Dear colleague,

The amorphous layer of depth $x_a$ contains the boron, to a tolerance $q$, when at most a fraction $q$ of the as-implanted dose lies deeper. I take a sharp, flat boundary, $0<q<1/2$, and a Gaussian profile with range $R_p$ and straggling $s_p$. Depth runs inward from the surface, and the dose is the full Gaussian area, so surface loss is neglected at first.

## Scaling

Three lengths give two ratios. Shifting the origin leaves the Gaussian fraction unchanged, so one ratio survives:

$$f(u)=\tfrac12\,\mathrm{erfc}\frac{u}{\sqrt2},\qquad u=\frac{x_a-R_p}{s_p}.$$

Since $f$ falls with $u$, containment means

$$x_a\ge R_p+z_q s_p,\qquad f(z_q)=q.$$

## Shallow and deep margins

For $|u|\ll1$, expanding the integrand gives

$$f=\tfrac12-\frac{u}{\sqrt{2\pi}}\left(1-\frac{u^2}{6}+\dots\right).$$

For $u\gg1$, substituting $t=u+v/u$ in the tail integral gives

$$f=\frac{e^{-u^2/2}}{u\sqrt{2\pi}}\int_0^\infty e^{-v-v^2/(2u^2)}\,dv=\frac{e^{-u^2/2}}{u\sqrt{2\pi}}\left(1-\frac1{u^2}+\dots\right).$$

At fixed $x_a>R_p$, these are also the large- and small-$s_p$ limits. For $x_a<R_p$, use $f(-u)=1-f(u)$. I place the crossover where the two relative corrections match in size: $u=6^{1/4}$, or $f=$ 0.0588.

The crossover between the shallow and deep expansions shows when the full $f(u)$ is plotted with the small-$u$ form through $u^3$ and the leading large-$u$ term. The first follows $f$ at small $u$ and the second approaches it at large $u$, while at the marked $u=6^{1/4}$ both lie visibly above it.

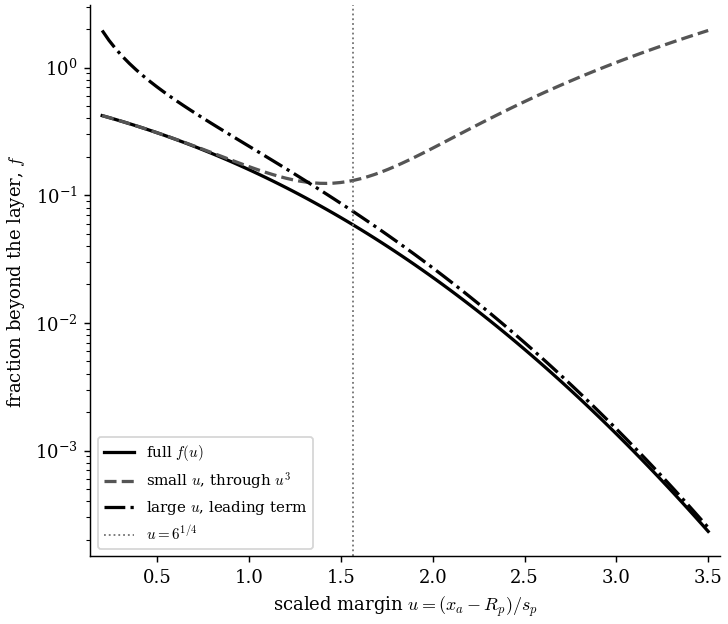

Inverting both forms gives the tolerance limits:

- **$q\to1/2$:** $z_q=y+y^3/6+\dots$, with $y=\sqrt{2\pi}\,(1/2-q)$.
- **$q\to0$:** $z_q^2=\Lambda-\ln\Lambda+\dots$, with $\Lambda=-\ln(2\pi q^2)$.

## Range, straggling and surface

Let $\rho=R_p/s_p$. The range term exceeds the straggling term when $\rho>z_q$. They are equal at $q=p_0=f(\rho)$, which by symmetry is the Gaussian fraction outside the surface.

If that fraction is lost and $q$ refers to the retained dose, the condition becomes $f(u)\le q(1-p_0)$. Here $R_p$ and $s_p$ remain the parameters of the untruncated Gaussian. With $dz_q/dq=-\sqrt{2\pi}\,e^{z_q^2/2}$, the minimum depth is

$$\frac{x_a}{s_p}=\rho+z_q+\sqrt{2\pi}\,q\,p_0\,e^{z_q^2/2}+\dots\qquad(\rho\gg1),$$

$$\frac{x_a}{s_p}=z_{q/2}+\rho\left(1-q\,e^{z_{q/2}^2/2}\right)+\dots\qquad(\rho\ll1).$$

The second line uses $1-p_0=1/2+\rho/\sqrt{2\pi}+\dots$. Without the $p_0$ term, the two lines cross at

$$\rho_*=\frac{z_{q/2}-z_q}{q\,e^{z_{q/2}^2/2}}.$$

## Your 1 keV boron implant

For boron in Ge-amorphised Si, I use a model with assumed $R_p=$ 6 nm and $s_p=$ 3 nm. Then $\rho=$ 2 and $p_0=$ 0.0228. Neglecting surface loss:

| $q$ | $z_q$ | minimum $x_a$ (nm) |
|---|---|---|
| 0.1 | 1.28 | 9.84 |
| 0.01 | 2.33 | 13.0 |
| 0.001 | 3.09 | 15.3 |

The range term is the larger in the first row, the straggling term in the other two. At $q=$ 0.01, $\rho_*=$ 0.904, so this model lies on the large-$\rho$ side. Counting retained dose there adds 0.0259 nm to the minimum depth.

For an assumed amorphous depth of 15 nm, $f=$ 0.00135. This meets the tolerance 0.01 but fails 0.001. With an assumed boron dose of 10¹⁵ cm$^{-2}$, 1.35 × 10¹² cm$^{-2}$ lies beyond the layer.